# Geometric size distribution of germanes grown by GeH₂ insertion

Germylene, GeH₂, can insert into a Ge–H bond of a germane and lengthen it by one germanium atom:

$$
\mathrm{Ge}_n\mathrm{H}_{2n+2}+\mathrm{GeH_2}\;\longrightarrow\;\mathrm{Ge}_{n+1}\mathrm{H}_{2n+4},\qquad n=1,2,3,\dots
$$

When every germane grows with the same rate constant and every oligomer is lost at the same rate, the steady-state concentrations form a geometric sequence. The derivation below gives its ratio, its mean size and the share of germanium held in the larger molecules.

## Premises and notation

Let $c_n$ be the number density of $\mathrm{Ge}_n\mathrm{H}_{2n+2}$, with all isomers of one size counted together. The monomer GeH₄ has $n=1$, and the oligomers have $n\ge 2$. Let $g=[\mathrm{GeH_2}]$. GeH₂ itself is not counted among the $c_n$.

1. The gas is well mixed, at constant temperature and volume, and in a steady state.
2. Insertion has the same rate constant $k_i$ for every $n\ge1$. Its rate per unit volume is $k_i g c_n$.
3. Each oligomer is lost with the same first-order rate constant $q>0$. This covers outflow, deposition and conversion to species outside the series. No loss event returns a smaller germane to the series.
4. Insertion of GeH₂ is the one reaction that forms oligomers, and the feed contains none.
5. Supply and consumption hold $c_1>0$ and $g>0$ constant.

Premise 5 leaves the monomer free to have its own sources and sinks, including decomposition to GeH₂. Its balance is not needed, because $c_1$ is prescribed.

The insertion frequency of one molecule is

$$
\nu=k_i g .
$$

Both $\nu$ and $q$ have the unit s⁻¹.

## The ratio of neighbouring sizes

A molecule of size $n\ge2$ appears when one of size $n-1$ takes up GeH₂. It disappears by its own next insertion or by loss. Hence

$$
\frac{dc_n}{dt}=\nu c_{n-1}-\nu c_n-q c_n,\qquad n\ge2 .
$$

In the steady state the left side is zero, so

$$
(\nu+q)\,c_n=\nu\,c_{n-1}.
$$

Division by $(\nu+q)\,c_{n-1}$ gives a ratio that does not depend on $n$. With the index raised by one,

$$
\boxed{\;\frac{c_{n+1}}{c_n}=r=\frac{k_i[\mathrm{GeH_2}]}{k_i[\mathrm{GeH_2}]+q}\;},\qquad n\ge1 .
$$

Repeated use from the monomer upward yields

$$
c_n=c_1 r^{\,n-1}.
$$

Since $\nu>0$ and $q>0$, the ratio satisfies $0<r<1$. It is the probability that the next event in the life of an oligomer is an insertion and not a loss, because the two events compete with the constant rates $\nu$ and $q$.

## Total density and mean size

For $0<r<1$ the geometric series converges:

$$
\sum_{n=1}^{\infty}r^{\,n-1}=\frac1{1-r}.
$$

The total number density of germanes, monomer included, is therefore

$$
N=\sum_{n=1}^{\infty}c_n=\frac{c_1}{1-r}.
$$

A power series may be differentiated term by term inside its interval of convergence. Differentiating $\sum_{n=0}^{\infty}r^n=1/(1-r)$ gives

$$
\sum_{n=1}^{\infty}n r^{\,n-1}=\frac1{(1-r)^2}.
$$

The density of germanium atoms held in the series is thus

$$
M=\sum_{n=1}^{\infty}n c_n=\frac{c_1}{(1-r)^2}.
$$

The number-mean size, counted from the monomer, is the quotient

$$
\boxed{\;\langle n\rangle=\frac MN=\frac1{1-r}\;}.
$$

From the definition of $r$, $1-r=q/(\nu+q)$, so that

$$
\langle n\rangle=1+\frac{k_i[\mathrm{GeH_2}]}{q}.
$$

At fixed $k_i$ and $q$, doubling the GeH₂ density doubles the excess of the mean size over one.

A balance of inserted units gives the same mean. Let $E=\sum_{n\ge1}(n-1)c_n$, so that a molecule of size $n$ contributes $n-1$ units and the monomer none. Each insertion adds one unit, which makes the total gain $\nu N$. Losses of oligomers remove units at the rate $qE$, and monomer supply and loss do not change $E$. In the steady state $\nu N=qE$, and therefore $\langle n\rangle-1=E/N=\nu/q$.

## Share of molecules and of germanium

The fraction of molecules with size $n$ is

$$
x_n=\frac{c_n}{N}=(1-r)\,r^{\,n-1}.
$$

The fraction of germanium atoms in molecules of size $n$ is

$$
w_n=\frac{n c_n}{M}=n(1-r)^2r^{\,n-1}.
$$

For the germanium in all sizes above $m$, set $n=m+j$ with $j\ge1$:

$$
W_{>m}=(1-r)^2r^m\sum_{j=1}^{\infty}(m+j)r^{\,j-1}.
$$

The two sums derived above turn this into

$$
W_{>m}=(1-r)^2r^m\left[\frac{m}{1-r}+\frac1{(1-r)^2}\right]
=r^m\left[1+m(1-r)\right].
$$

## A second route through the age of an oligomer

The distribution can also be built from the histories of single molecules. Digermane, the oligomer with $n=2$, is born at the constant rate $\nu c_1$ per unit volume. Let $t$ be the time since birth, and let $p_m(t)$ be the probability that a molecule which has survived to age $t$ has undergone $m$ further insertions. Because loss does not depend on size, survival does not alter these probabilities. They obey

$$
\frac{dp_0}{dt}=-\nu p_0,\qquad
\frac{dp_m}{dt}=\nu(p_{m-1}-p_m)\quad(m\ge1),
$$

with $p_0(0)=1$ and $p_m(0)=0$ for $m\ge1$.

Write $p_m=e^{-\nu t}f_m$. Then $f_0=1$ and $df_m/dt=\nu f_{m-1}$ with $f_m(0)=0$ for $m\ge1$. Successive integration gives $f_m=(\nu t)^m/m!$, and hence the Poisson distribution

$$
p_m(t)=\frac{(\nu t)^m}{m!}e^{-\nu t}.
$$

A molecule survives to age $t$ with probability $e^{-qt}$. Those now present with size $m+2$ come from births at all earlier times:

$$
c_{m+2}=\int_0^\infty \nu c_1\,e^{-qt}\,\frac{(\nu t)^m}{m!}e^{-\nu t}\,dt .
$$

With $\int_0^\infty t^m e^{-(\nu+q)t}\,dt=m!/(\nu+q)^{m+1}$ this becomes

$$
c_{m+2}=c_1\left(\frac{\nu}{\nu+q}\right)^{m+1}=c_1r^{\,m+1},
$$

which is the earlier result with $n=m+2$.

## Numerical illustration: a stirred germane reactor

Consider a model reactor at 600 K with a GeH₄ partial pressure of 10 Pa and a mean gas residence time $\tau$ of 0.5 s. The remaining parameters are assumed:

- insertion constant $k_i$: 2 × 10⁻¹⁰ cm³ s⁻¹
- GeH₂ density $g$: 10¹⁰ cm⁻³
- first-order deposition constant $k_d$, equal for all oligomers: 3 s⁻¹

In a well-mixed reactor outflow removes each oligomer with the rate constant $1/\tau$. With deposition as the one other loss,

$$
q=\frac1\tau+k_d .
$$

This gives $q$ = 5 s⁻¹ in the model when expressed per second, while $\nu=k_i g$ is 2 s⁻¹. The ratio of neighbouring sizes is then $r$ = 0.286, and the mean size is $\langle n\rangle$ = 1.40.

The ideal-gas law, $c_1=p_1/(k_\mathrm{B}T)$, gives a monomer density of 1.21 × 10¹⁵ cm⁻³. The whole series has the density $N$ = 1.69 × 10¹⁵ cm⁻³. Its first members are:

| Size $n$ | $c_n$ (cm⁻³) | Share of molecules $x_n$ (%) | Share of germanium $w_n$ (%) |
|---:|---:|---:|---:|
| 1 | 1.21 × 10¹⁵ | 71.43 | 51.02 |
| 2 | 3.45 × 10¹⁴ | 20.41 | 29.15 |
| 3 | 9.85 × 10¹³ | 5.83 | 12.49 |
| 4 | 2.82 × 10¹³ | 1.67 | 4.76 |

Molecules larger than trigermane hold $W_{>3}$ = 7.33 % of the germanium in the series, although they make up $r^3$ = 2.33 % of the molecules.

The GeH₂ density $g$ is varied in the plot, while $k_i$ = 2 × 10⁻¹⁰ cm³ s⁻¹ and $q$ = 5 s⁻¹ are held fixed. Both the germanium share $W_{>3}$ and the molecular share $r^3$ of the germanes larger than trigermane rise with $g$, and the germanium share is the larger one throughout.

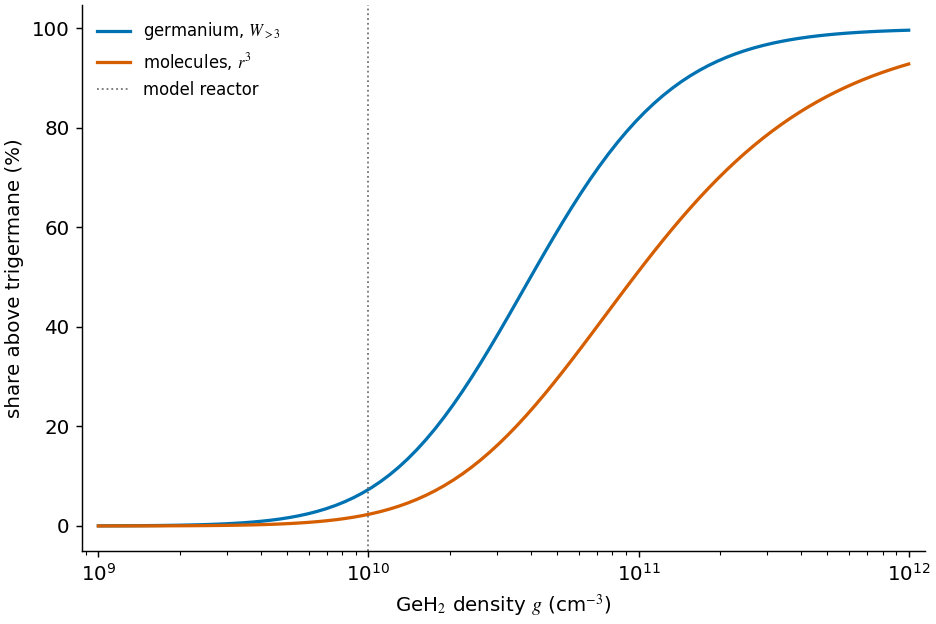

Insertion consumes GeH₂ at the rate $\nu N$ = 3.38 × 10¹⁵ cm⁻³ s⁻¹. To hold $g$ constant, the production of GeH₂ must cover this rate and any further GeH₂ losses. For these model parameters the mean germane contains 1.40 germanium atoms.